Appendix: Symmetric orthogonalisation and the family of all orthogonalisers

Let φ_1, …, φ_K be normalised, linearly independent spatial functions with overlap matrix S_μν = ⟨φ_μ|φ_ν⟩, the bracket being antilinear in its first argument. All matrices are K × K, a dagger denotes the conjugate transpose, I is the unit matrix, and explicit matrices are written row by row. A closed-shell state has N doubly occupied orbitals ψ_i = Σ_μ φ_μ C_μi. The columns c_i of C obey the Roothaan equations

FC = SCε,  C†SC = I,   (1)

where F is the Hermitian Fock matrix and ε is the diagonal matrix of orbital energies in ascending order. The lowest N orbitals are taken as occupied, and the density matrix is P = 2 Σ_{i≤N} c_i c_i†. The Fock matrix depends on P; below it is held fixed, as in one step of a self-consistent iteration.

Problem 1. The inverse square root

Show that S has a Hermitian, positive definite inverse square root, and that this root is unique.

Solution. S is Hermitian because ⟨φ_μ|φ_ν⟩ is the complex conjugate of ⟨φ_ν|φ_μ⟩. For any nonzero column c, linear independence gives

c†Sc = ‖Σ_μ c_μ φ_μ‖² > 0.

By the spectral theorem S = VσV†, with V unitary and σ diagonal, and all eigenvalues σ_k are positive. For real p define

S^p = V σ^p V†.   (2)

These matrices are Hermitian and positive definite, and their exponents add under multiplication. In particular S^(−1/2) has the square S⁻¹, and

S^(−1/2) S S^(−1/2) = I.   (3)

Suppose Y is another Hermitian, positive definite matrix with Y² = S⁻¹. An eigenvector of Y with eigenvalue y > 0 is an eigenvector of S with eigenvalue 1/y², so S^(−1/2) also multiplies it by y. The two matrices agree on a complete set of vectors and are therefore equal. The same argument shows that S^(1/2) is the unique Hermitian, positive definite root of S.

Problem 2. Reduction to an ordinary eigenvalue problem

Call a square matrix X an orthogonaliser if

X†SX = I.   (4)

Show that any orthogonaliser turns (1) into an ordinary Hermitian eigenvalue problem.

Solution. The functions χ_ν = Σ_μ φ_μ X_μν have the overlap matrix X†SX, so (4) states that they are orthonormal. Taking determinants gives |det X|² det S = 1; hence X is invertible, and every C can be written as C = XC′. Insert this in (1) and multiply from the left by X†:

X†FX C′ = X†SX C′ε = C′ε.

The normalisation becomes C†SC = C′†C′ = I. Thus

F′C′ = C′ε,  F′ = X†FX,  C = XC′,   (5)

with F′ Hermitian and C′ unitary. Since X† is invertible, each step can be reversed, and (5) is equivalent to (1).

By (3), X = S^(−1/2) is an orthogonaliser; this choice is the symmetric, or Löwdin, orthogonalisation. As S does not depend on P, one X serves for every step of the iteration at fixed basis functions.

Problem 3. All orthogonalisers

Find every solution of (4), and determine whether the orbital energies and the density depend on the choice.

Solution. Given an orthogonaliser X, put U = S^(1/2)X. Then U†U = X†SX = I, and the square matrix U is unitary. Conversely, for any unitary U, equation (3) gives (S^(−1/2)U)† S (S^(−1/2)U) = U†U = I. The orthogonalisers are therefore the matrices

X = S^(−1/2)U,  U unitary,   (6)

and each X determines its U uniquely. The choice U = V gives X = Vσ^(−1/2), the canonical orthogonalisation. Every member obeys XX† = S⁻¹, so by Problem 1 the symmetric one is the sole member that is Hermitian and positive definite.

Let F′_0 = S^(−1/2) F S^(−1/2), and let C′_0 diagonalise it. For the member (6), F′ = U†F′_0U. This matrix has the same eigenvalues as F′_0 and is diagonalised by C′ = U†C′_0. Transforming back,

C = S^(−1/2) U U† C′_0 = S^(−1/2) C′_0,

from which U has disappeared. The remaining freedom consists of phases and of unitary mixing within degenerate levels. If ε_N < ε_(N+1), it mixes no occupied orbital with an empty one and leaves P unchanged. The orbital energies, and under this condition the density, are the same for all orthogonalisers.

Problem 4. What singles out the symmetric choice

Minimise D = Σ_μ ‖χ_μ − φ_μ‖² over the family (6). Show also that the symmetric choice preserves the permutation symmetries of S.

Solution. Both χ_μ and φ_μ are normalised, and ⟨φ_μ|χ_μ⟩ = (SX)_μμ. With the unitary matrix W = V†UV,

D = 2[K − Re tr(S^(1/2)U)] = 2[K − Σ_k √σ_k Re W_kk].   (7)

Each column of W has unit length, so Re W_kk ≤ 1, with equality for every k if and only if W = I, that is, U = I. Since all √σ_k are positive, this is the unique minimum. Using Σ_k σ_k = tr S = K,

D_min = 2[K − Σ_k √σ_k] = Σ_k (1 − √σ_k)².   (8)

The symmetrically orthogonalised functions are thus the orthonormal basis of the same space that lies closest to the original functions in the sense of D.

A permutation matrix that commutes with S maps each eigenspace of S into itself. On each eigenspace S^(−1/2) is a multiple of the identity, so the permutation commutes with S^(−1/2) too. The χ_μ are then permuted among themselves in the same way as the φ_μ.

Problem 5. Two functions

Take S = [[1, s], [s, 1]] with real s and |s| < 1. Construct S^(−1/2), solve (1) for F = [[α, β], [β, α]] with real α and β, and find the U that belongs to Gram–Schmidt orthogonalisation.

Solution. The eigenvectors of S are (1, ±1)/√2, with eigenvalues 1 ± s. Equation (2) gives

S^(−1/2) = [[a, b], [b, a]],
a = [(1 + s)^(−1/2) + (1 − s)^(−1/2)]/2,
b = [(1 + s)^(−1/2) − (1 − s)^(−1/2)]/2.   (9)

For s > 0 the coefficient b is negative. From (a ± b)² = 1/(1 ± s) follow a² + b² = 1/(1 − s²) and 2ab = −s/(1 − s²), so that

F′_11 = F′_22 = (α − sβ)/(1 − s²),
F′_12 = F′_21 = (β − sα)/(1 − s²).

The eigenvalues are F′_11 ± F′_12 = (α ± β)/(1 ± s), with eigenvectors (1, ±1)/√2. Multiplication by (9) yields the orbitals (φ_1 ± φ_2)/√(2(1 ± s)).

Gram–Schmidt orthogonalisation keeps χ_1 = φ_1 and sets χ_2 = (φ_2 − sφ_1)/√(1 − s²). Write s = sin 2ω with |ω| < π/4. Then

X = [[1, −tan 2ω], [0, 1/cos 2ω]],
S^(1/2) = [[cos ω, sin ω], [sin ω, cos ω]],

the second matrix being positive definite with square S. Their product is

U = S^(1/2)X = [[cos ω, −sin ω], [sin ω, cos ω]].

The Gram–Schmidt pair is the symmetric pair rotated through the angle ω. By (7) it has D = 4 sin²ω, which is (1 + cos ω) times D_min = 4(1 − cos ω).

Problem 6. The overlap matrix of a hydrogen chain

Model a linear chain of K ≥ 2 equally spaced H atoms with open ends by one real, normalised function per atom. Assume an overlap s > 0 between nearest neighbours and zero overlap between all other pairs. Find the admissible s, the matrix S^(−1/2), and the signs of its elements.

Solution. Here S = I + sA, where A_μν = 1 for |μ − ν| = 1 and A_μν = 0 otherwise. The identity

sin((μ − 1)θ) + sin((μ + 1)θ) = 2 cos θ sin(μθ)

shows that sin(μθ) is an eigenvector of A with eigenvalue 2 cos θ, provided it vanishes at μ = K + 1, as it does at μ = 0. This fixes θ_k = kπ/(K + 1), with k = 1, …, K. The eigenvalues are distinct and Σ_μ sin²(μθ_k) = (K + 1)/2, so

V_μk = √(2/(K + 1)) sin(μθ_k),  σ_k = 1 + 2s cos θ_k.   (10)

The smallest eigenvalue is σ_K, and the positivity required by Problem 1 means

s < 1/[2 cos(π/(K + 1))].   (11)

For two atoms this is s < 1, and it is met at every length if s ≤ 1/2. Under (11), equation (2) gives the elements of X = S^(−1/2):

X_μν = [2/(K + 1)] Σ_k sin(μθ_k) sin(νθ_k)/√(1 + 2s cos θ_k).   (12)

The spectrum of A is symmetric about zero, so (11) also places all eigenvalues of sA between −1 and 1. The binomial series therefore converges:

X = Σ_{n≥0} [(2n)!/(n!)²] (−s/4)^n A^n.   (13)

The element (A^n)_μν counts the walks of n nearest-neighbour steps from μ to ν. With m = |μ − ν|, such walks exist for n = m, m + 2, m + 4, … and for no other n. All terms of X_μν thus have the sign (−1)^m, and no element vanishes: each χ_ν extends over the whole chain with alternating coefficients. There is a single walk with n = m, so the leading term in s is [(2m)!/(m!)²](−s/4)^m. It equals −s/2 for first neighbours and 3s²/8 for second neighbours.

Problem 7. Orbitals of the chain

Assume the model Fock matrix F = αI + βA, with real parameters such that γ = β − sα is negative. For even K and one electron per atom, find the orbital energies, the orbitals, and the population of each χ_μ.

Solution. F = αS + γA is a polynomial in A and commutes with every power of S. Using A = (S − I)/s,

F′ = S⁻¹F = αI + γAS⁻¹ = αI + (γ/s)(I − S⁻¹).   (14)

This matrix is diagonalised by C′ = V. With C = XV = Vσ^(−1/2),

ε_k = α + 2γ cos θ_k/σ_k = (α + 2β cos θ_k)/(1 + 2s cos θ_k),
C_μk = V_μk/√σ_k.   (15)

The function x/(1 + sx) increases with x wherever 1 + sx > 0, and x = 2 cos θ_k decreases with k. For γ < 0 the levels therefore rise strictly with k. Those with k ≤ K/2 are occupied, and the gap condition of Problem 3 holds. Since cos θ_K = −cos θ_1, the outermost levels obey

(ε_K − α)/(α − ε_1) = σ_1/σ_K > 1,   (16)

so the highest level lies farther above α than the lowest lies below it.

The density matrix in the basis χ is P′ = S^(1/2) P S^(1/2), and its diagonal elements, the populations, are P′_μμ = 2 Σ_{k≤K/2} V_μk². Replacing k by K + 1 − k multiplies V_μk by (−1)^(μ+1). The occupied and the empty levels thus contribute equally to Σ_k V_μk² = 1, and P′_μμ = 1. Every symmetrically orthogonalised function holds one electron, including those at the ends.

Problem 8. Couplings inside a long chain

For s < 1/2, find the elements of F′ in the limit where both ends are far from the sites considered.

Solution. By (14) the task is to find S⁻¹. Its column ν, with elements g_μ, solves

s g_(μ−1) + g_μ + s g_(μ+1) = δ_μν,  g_0 = g_(K+1) = 0.

The trial form (−q)^μ solves the homogeneous equation if sq² − q + s = 0. The roots are q and 1/q, where

q = (1 − r)/(2s) = 2s/(1 + r) < 1,  r = √(1 − 4s²).

The sequence g_μ = (−q)^|μ−ν|/r satisfies the equation at μ ≠ ν, and also at μ = ν because 1 − 2sq = r. It misses the two end conditions by amounts of magnitude q^ν/r and q^(K+1−ν)/r. These are cancelled by adding multiples of (−q)^μ and (−q)^(K+1−μ), whose coefficients tend to zero as both ends recede from ν.

Substitution in (14) gives the diagonal element α′ and the coupling t_m between sites m ≥ 1 apart:

t_1 = 2γ/[r(1 + r)],  t_m = t_1(−q)^(m−1),  α′ = α − 2s t_1.   (17)

Although S and F stop at nearest neighbours, F′ couples sites at every distance. The couplings alternate in sign and shrink by the factor q per site.

Problem 9. A chain of six hydrogen atoms

Evaluate the model for K = 6 with the assumed parameters s = 0.3, α = −10 eV and β = −6 eV, and compare its central couplings with those of the long chain.

Solution. Condition (11) requires s < 0.555 and is met, and γ = −3 eV is negative. Equations (10) and (15) give:

k    σ_k    ε_k (eV)    level
1    1.541    -13.51    occupied
2    1.374    -12.72    occupied
3    1.134    -11.18    occupied
4    0.866    -8.46    empty
5    0.626    -4.02    empty
6    0.459    1.77    empty

The gap ε_4 − ε_3 of the model is 2.72 eV, and the ratio (16) is 3.35. Equation (12) gives the coefficients of the end function χ_1 and of the central function χ_3:

μ    X_μ1    X_μ3
1    1.0392    0.0424
2    -0.1707    -0.1824
3    0.0424    1.0850
4    -0.0117    -0.1833
5    0.0034    0.0457
6    -0.0009    -0.0117

The reflection μ → 7 − μ commutes with S, so by Problem 4 the same columns read upwards give χ_6 and χ_4. The summed squared distance (8) from the original functions is D_min = 0.244.

For the long chain, r = 0.800 and q = 0.333. The elements of F′ = XFX that start at site 3 compare with (17) as follows:

element    six atoms (eV)    long chain (eV)
F′_33    -7.519    -7.500
F′_34    -4.155    -4.167
F′_35    1.370    1.389
F′_36    -0.411    -0.463

These elements belong to the choice U = I. Any other orthogonaliser of the chain replaces F′ by U†F′U and gives a larger D, while it returns the same six orbital energies and the same density matrix P.

The plot below shows these six energies at θ_k = kπ/(K + 1) on the curve (15), drawn for continuous θ with s = 0.3, α = −10 eV and β = −6 eV. The second curve, α + 2γ cos θ, omits the denominator σ_k and extends equally far on both sides of α. Division by σ_k draws the three occupied levels towards α and pushes the three empty ones away from it, which produces the asymmetry (16).

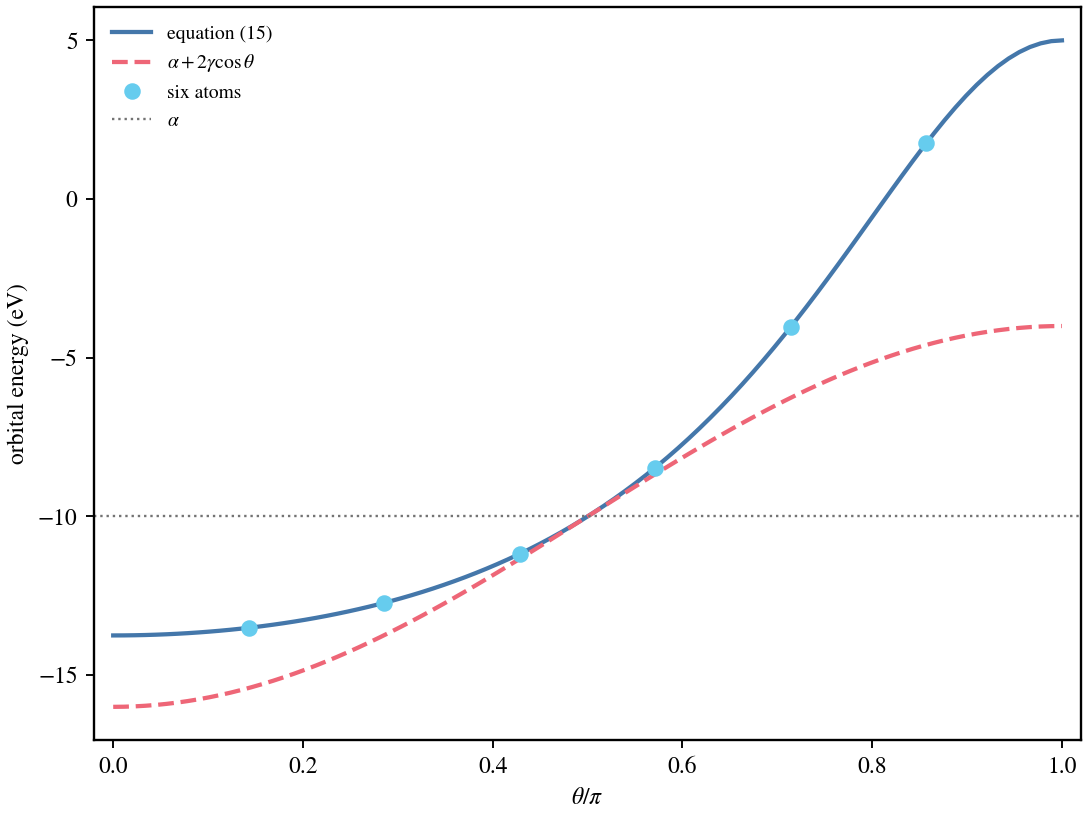

